For impurity scattering, the $(1-\cos\theta)$ weight solves the linearised Boltzmann equation at once. If you iterated anyway, each pass would be $\lambda \leftarrow v/\Gamma + \bar c\,\lambda$, with $\lambda$ the transport mean free path, $v$ the speed, $\Gamma$ the total scattering rate and $\bar c$ the mean cosine of the deflection. The error would shrink by $\bar c$ per pass, and the cosine rule would start with none.

Polar optical phonons keep this iteration but take the $\lambda$ on the right from energies one phonon higher or lower. How many passes does a mobility then need? The test case is a GaAs-like parabolic band at 150 K, nondegenerate, with these phonons alone and thermal populations assumed. Errors are relative to the converged mobility of this model.

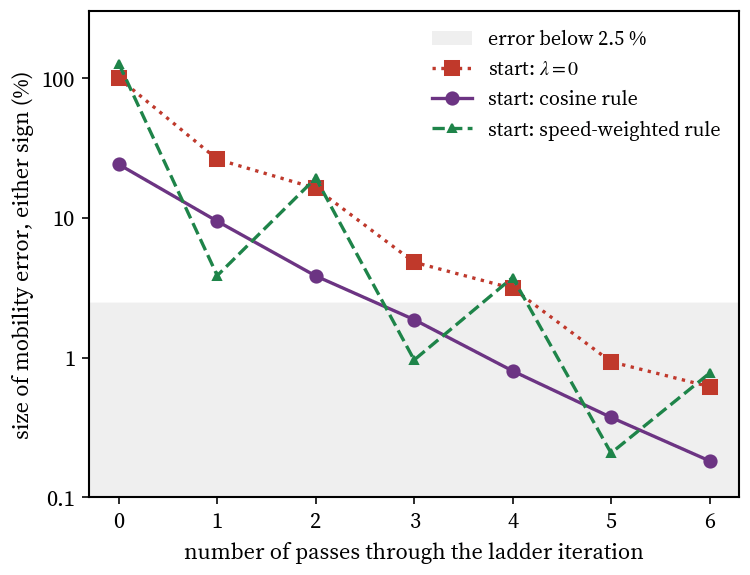

The geometric decay carries over, but its natural unit is now two passes. Follow the red squares at even passes from 2 onwards: about 16, 3 and 0.6 %, a factor of roughly 5 each time. The later green and purple points fall at a similar two-pass rate. The starting guess mainly sets the height of a curve; the ladder of energies sets its long-run descent.

The green zigzag has no counterpart in the elastic case, where weighting by speed changes nothing. Here that weight greatly overestimates $\lambda$ for electrons below one phonon energy. One pass hands their error to the rung above, and the next brings part of it back.

**Choosing the setting**

- **For 2.5 %:** use the cosine start and stop at the first purple point in the grey band. Green enters at the same pass with a smaller error, but one more pass throws it out again.
- **For 0.1 %:** extend the purple curve. From about 0.37 % at pass 5, another factor of 5 gives roughly 0.07 % at pass 7.
- **For the distribution itself:** allow 12 passes from the cosine start. That brings every path below six phonon energies within 0.1 %, without relying on errors cancelling in the mobility average.